**Student:** A buried borophosphosilicate glass layer etching in HF has a whole concentration profile. How can two concentrations describe it?

**Lecturer:** Take a straight channel of constant cross-section, closed by a flat glass front at distance $L$ from the mouth. Let HF be one species with constant diffusivity $D$, held at $c_b$ at the mouth and $c_s$ at the front. The quasi-steady premise is that the liquid stores no etchant and carries it by diffusion alone. One link then joins two nodes, and its flux per area equals the consumption:

$$J=\frac{D(c_b-c_s)}{L}=k c_s^2 .$$

**Student:** Add a node in the middle. Surely the flux changes.

**Lecturer:** Equal fluxes through the two halves put that node at $(c_b+c_s)/2$. Each half then carries $D(c_b-c_s)/L$, as before. The continuous channel obeys $D\,c''=0$, so its profile is a straight line with the same flux.

**Student:** But the front moves.

**Lecturer:** That enters through the solid. If removing unit volume of glass consumes $N$ moles of HF, then $N\,dL/dt=kc_s^2$, with $L=0$ at $t=0$. Define

$$q=\frac{c_b}{c_s},\qquad \lambda=\frac{k c_b L}{D},\qquad t_0=\frac{ND}{k^2c_b^3}.$$

The flux balance becomes $q^2-q=\lambda$, whose positive root is $q=\tfrac12\left(1+\sqrt{1+4\lambda}\right)$. The front equation becomes $dt=t_0\,q^2\,d\lambda$. Since $q^2=q+\lambda$, integration from zero gives

$$\frac{t}{t_0}=\frac{\lambda^2}{2}+\frac{\lambda}{2}+\frac{(1+4\lambda)^{3/2}-1}{12}.$$

**Student:** That doesn't look like the general parametric solution.

**Lecturer:** Derive that one with $c_s$ as the parameter. The balance gives

$$L=\frac{D(c_b-c_s)}{k c_s^2},\qquad dt=\frac{N\,dL}{kc_s^2}=\frac{ND}{k^2}\left(\frac{1}{c_s^4}-\frac{2c_b}{c_s^5}\right)dc_s .$$

At $L=0$ the front sees $c_s=c_b$, so integrating from there yields

$$t=\frac{ND}{k^2}\left[\frac{c_b}{2c_s^4}-\frac{1}{3c_s^3}-\frac{1}{6c_b^3}\right].$$

Now put $\lambda=q^2-q$ and $\sqrt{1+4\lambda}=2q-1$ into the two-node answer. It becomes $t/t_0=q^4/2-q^3/3-1/6$, which is the same expression.

**Student:** Show me numbers.

**Lecturer:** For a model release layer, assume:

| Parameter | Assumed value |
|---|---|
| $D$ | 2 × 10⁻⁹ m²/s |
| $k$ | 5 × 10⁻¹¹ m⁴/(mol s) |
| $N$ | 2 × 10⁵ mol/m³ |

Let the mouth be at $c_b=$ 2 × 10⁴ mol/m³ and the channel reach $L=$ 1500 µm. Then $\lambda=$ 0.750, $q=$ 1.50 and $c_s=$ 1.33 × 10⁴ mol/m³.

| Route | Etch time |
|---|---|
| Two nodes, explicit in $L$ | 24792 s |
| General parametric solution | 24792 s |

**Student:** I'd have divided the length by the initial etch rate.

**Lecturer:** That gives 15000 s, which is too short, because $c_s$ falls as the channel grows. Dividing by the final rate gives 33750 s, which is too long, because the front moved faster earlier. The integral lies between them.

Compared with the integrated etch time, the initial-rate estimate is too short and the final-rate estimate too long, and both errors grow with the channel length $L$. The curves hold $c_b$ at 2 × 10⁴ mol/m³ and keep the assumed $D$, $k$ and $N$; the vertical line marks the channel of 1500 µm worked out above.

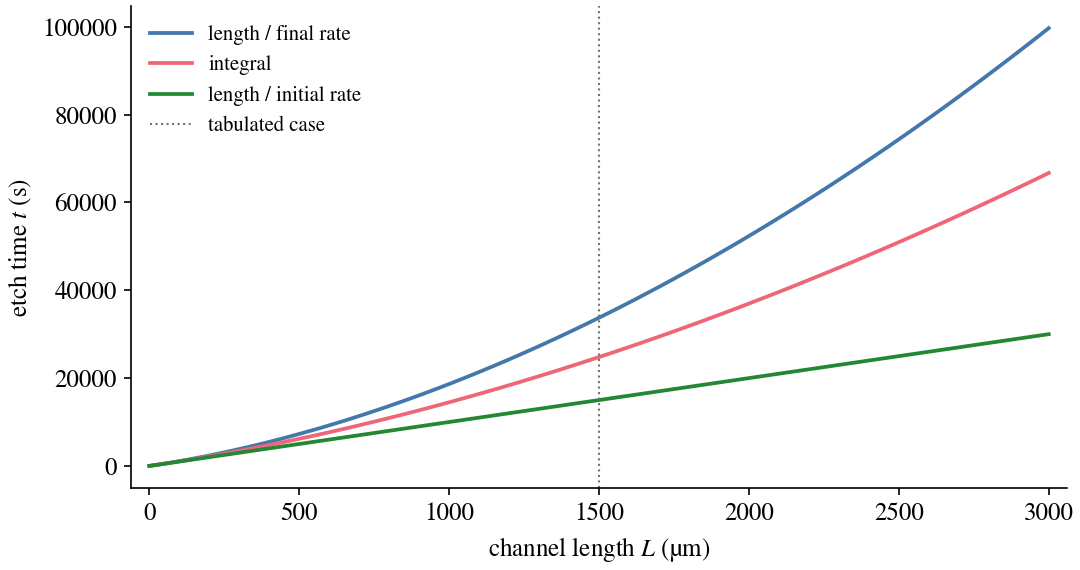

